\section*{Response of the MP4 energy with and without triples}

How does the fourth-order energy of a model of N$_2$ respond, at MP4(SDQ) and MP4(SDTQ), when one parameter grows by a fraction $\eta$?

\paragraph{Gradient.}
I take real canonical Hartree--Fock orbitals with a gap and write $H=F+V$, Fock operator plus two-electron remainder, both normal-ordered with respect to the reference $\psi_0$. With intermediate normalisation and $R=-F^{-1}$ on excited determinants,
\begin{gather}
\psi_1=RV\psi_0,\quad \psi_2=RV\psi_1,\quad \psi_3=R(V\psi_2-E_2\psi_1),\\
E_2=\langle\psi_0|V|\psi_1\rangle,\quad
E_4=-\langle\psi_2|F|\psi_2\rangle-E_2\langle\psi_1|\psi_1\rangle .
\end{gather}
Primes denote derivatives along a path that maintains the Hartree--Fock conditions. Then $F'$ preserves excitation rank, and $V'\psi_0$, like $\psi_1$, consists of doubles. At order $\lambda^n$, the Hellmann--Feynman theorem for $F+\lambda V$ gives
\begin{equation}
E_n'=\sum_{k=0}^{n-1}\langle\psi_k|V'|\psi_{n-1-k}\rangle
+\sum_{k=1}^{n-1}\langle\psi_k|F'|\psi_{n-k}\rangle
-\sum_{m=2}^{n-2}E_m'\sum_{k=1}^{n-m-1}\langle\psi_k|\psi_{n-m-k}\rangle .
\end{equation}
Here $\psi_{n-1}$ meets only $V'\psi_0$ and $F'\psi_1$, so its doubles part suffices. Thus
\begin{equation}\label{grad}
\begin{split}
E_4'={}&2\langle\psi_0|V'|\psi_3^D\rangle+2\langle\psi_1|F'|\psi_3^D\rangle
+2\langle\psi_1|V'|\psi_2\rangle\\
&+\langle\psi_2|F'|\psi_2\rangle-E_2'\langle\psi_1|\psi_1\rangle .
\end{split}
\end{equation}
SDQ deletes the triples $\psi_2^T$ everywhere, including inside $\psi_3^D$. For $N$ orbitals, forming triples and contracting them into $\psi_3^D$ each involve seven indices, costing $N^7$. The quadruples factorise into first-order doubles, leaving $N^6$ for SDQ. The gradient's amplitudes therefore scale like the energy.

\paragraph{Model.}
As a stand-in for the triple bond I assume six electrons in spin orbitals $b_p$, each with one virtual partner $a_p$, without spatial symmetry. All numbers belong to this model. With $J_+=J_-^\dagger=\sum_p a_p^\dagger b_p$ and $\nu=\sum_p a_p^\dagger a_p$,
\begin{equation}
F=\Delta\nu,\quad
V=\tfrac12K(J_+^2+J_-^2)+W(J_+\nu+\nu J_-)+UJ_+J_- .
\end{equation}
I assume $\Delta=20$ eV, $K=1.2$ eV, $W=0.8$ eV and $U=0.5$ eV. Normalised states of rank $r$ obey $J_+|r\rangle=\sqrt{(r+1)(6-r)}\,|r+1\rangle$, so
\begin{equation}
\psi_1=-\frac{\sqrt{15}K}{2\Delta}|2\rangle,\quad
\psi_2=\frac{\sqrt{15}K}{2\Delta^2}\Big(\sqrt{10}\,W|1\rangle+5U|2\rangle+\frac{4W}{\sqrt3}|3\rangle+\tfrac{3}{2}K|4\rangle\Big).
\end{equation}
Hence $E_2=-\tfrac{15}{2}K^2/\Delta$ and $E_4=E_{SDQ}+E_T$, with
\begin{equation}\label{en}
E_{SDQ}=\frac{E_2}{\Delta^2}\Big[5W^2+(5U)^2+\tfrac{3}{4}K^2\Big],\quad
E_T=\frac{8E_2W^2}{\Delta^2}.
\end{equation}

\paragraph{Prediction.}
For parameter $x$ I let the prime mean $x\,\partial/\partial x$, so the linear shift is $\eta E_4'$. Every term of \eqref{en} is negative: stronger couplings lower $E_{SDQ}$, and a wider gap raises it. To see what triples add, I call $\chi$ their contribution to $\psi_3^D$ and use
\begin{equation}
E_T=\langle\psi_0|V|\chi\rangle=-\langle\psi_1|F|\chi\rangle
=\langle\psi_1|V|\psi_2^T\rangle=-\langle\psi_2^T|F|\psi_2^T\rangle .
\end{equation}
\begin{itemize}
\item $K$ links the reference to doubles. The first term of \eqref{grad} adds a lowering $2\eta|E_T|$, entirely through $\psi_3^D$.
\item $W$ links doubles to triples. The third term adds the same lowering without $\psi_3^D$. By \eqref{en}, the SDTQ response is $13/5$ of the SDQ response.
\item $U$ preserves rank and annihilates the reference, so triples add nothing.
\item $\Delta$ enters the second and fourth terms, adding a rise $3\eta|E_T|$, two thirds through $\psi_3^D$.
\end{itemize}

\paragraph{Calculation.}
I find $E_{SDQ}=-14.2$ meV and $E_T=-6.91$ meV. For $\eta=0.02$ the table gives shifts in meV from \eqref{grad}, with finite differences of \eqref{en} in parentheses.
\begin{center}
\begin{tabular}{cccc}
Raised & SDQ & SDTQ & SDTQ without $\psi_3^D$\\
\hline
$K$ & $-0.6269$ ($-0.6356$) & $-0.9034$ ($-0.9148$) & $-0.0583$\\
$W$ & $-0.1728$ ($-0.1745$) & $-0.4493$ ($-0.4538$) & $-0.4493$\\
$U$ & $-0.3375$ ($-0.3409$) & $-0.3375$ ($-0.3409$) & $-0.3375$\\
$\Delta$ & $0.8529$ ($0.8199$) & $1.2676$ ($1.2186$) & $0.4225$
\end{tabular}
\end{center}
The signs and the triples increments come out as predicted. Dropping $\psi_3^D$, which the energy does not need, leaves the $W$ and $U$ responses intact, but retains one third of the gap response and 6.5\,\% of the $K$ response.

The SDQ and SDTQ shifts coincide at $W=0$ and separate as $W^2$, the triples enlarging both the rise with $\Delta$ and the lowering with $K$. The curves give the linear shifts from \eqref{grad} against $W$ when $\Delta$ or $K$ grows by $\eta=0.02$, starting from $\Delta=20$ eV and $K=1.2$ eV at fixed $U=0.5$ eV. Without $\psi_3^D$, the gap shift stays at one third of its SDTQ value for every $W$, while the $K$ shift loses its dependence on $W$ altogether.

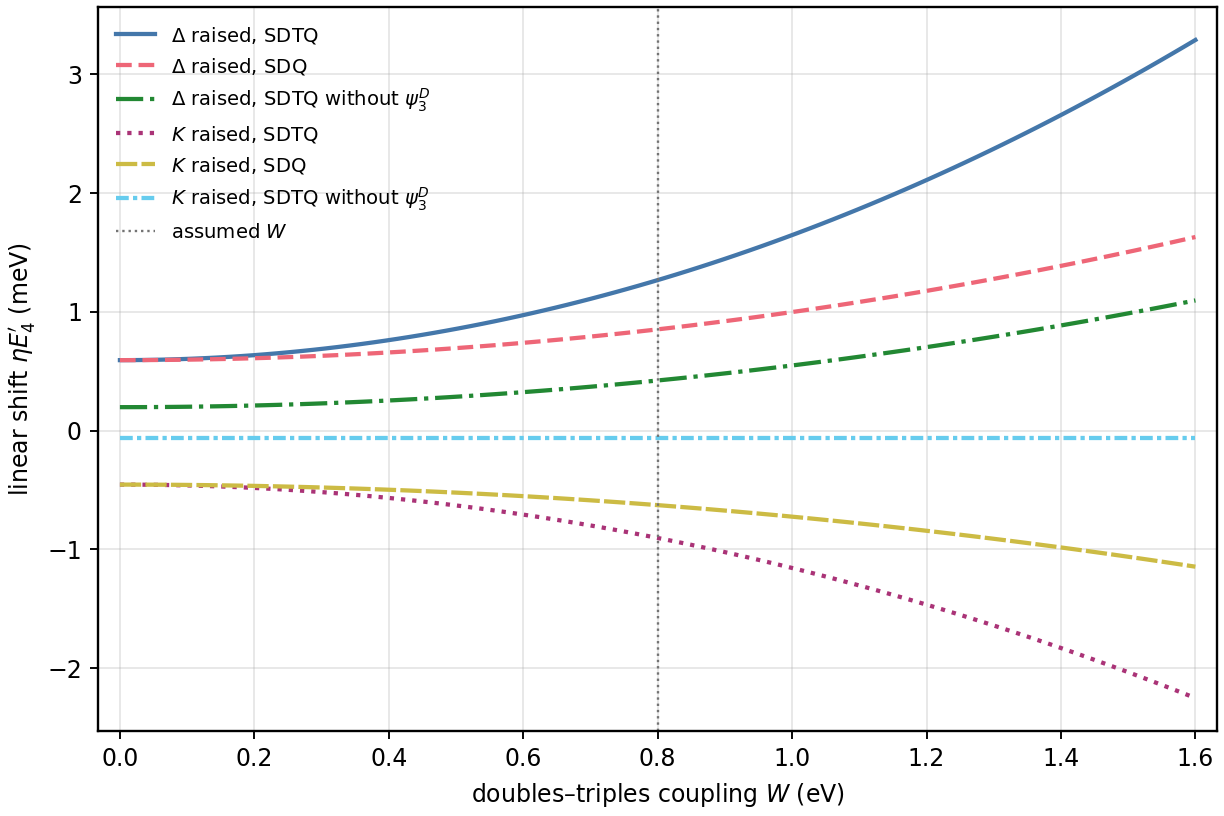

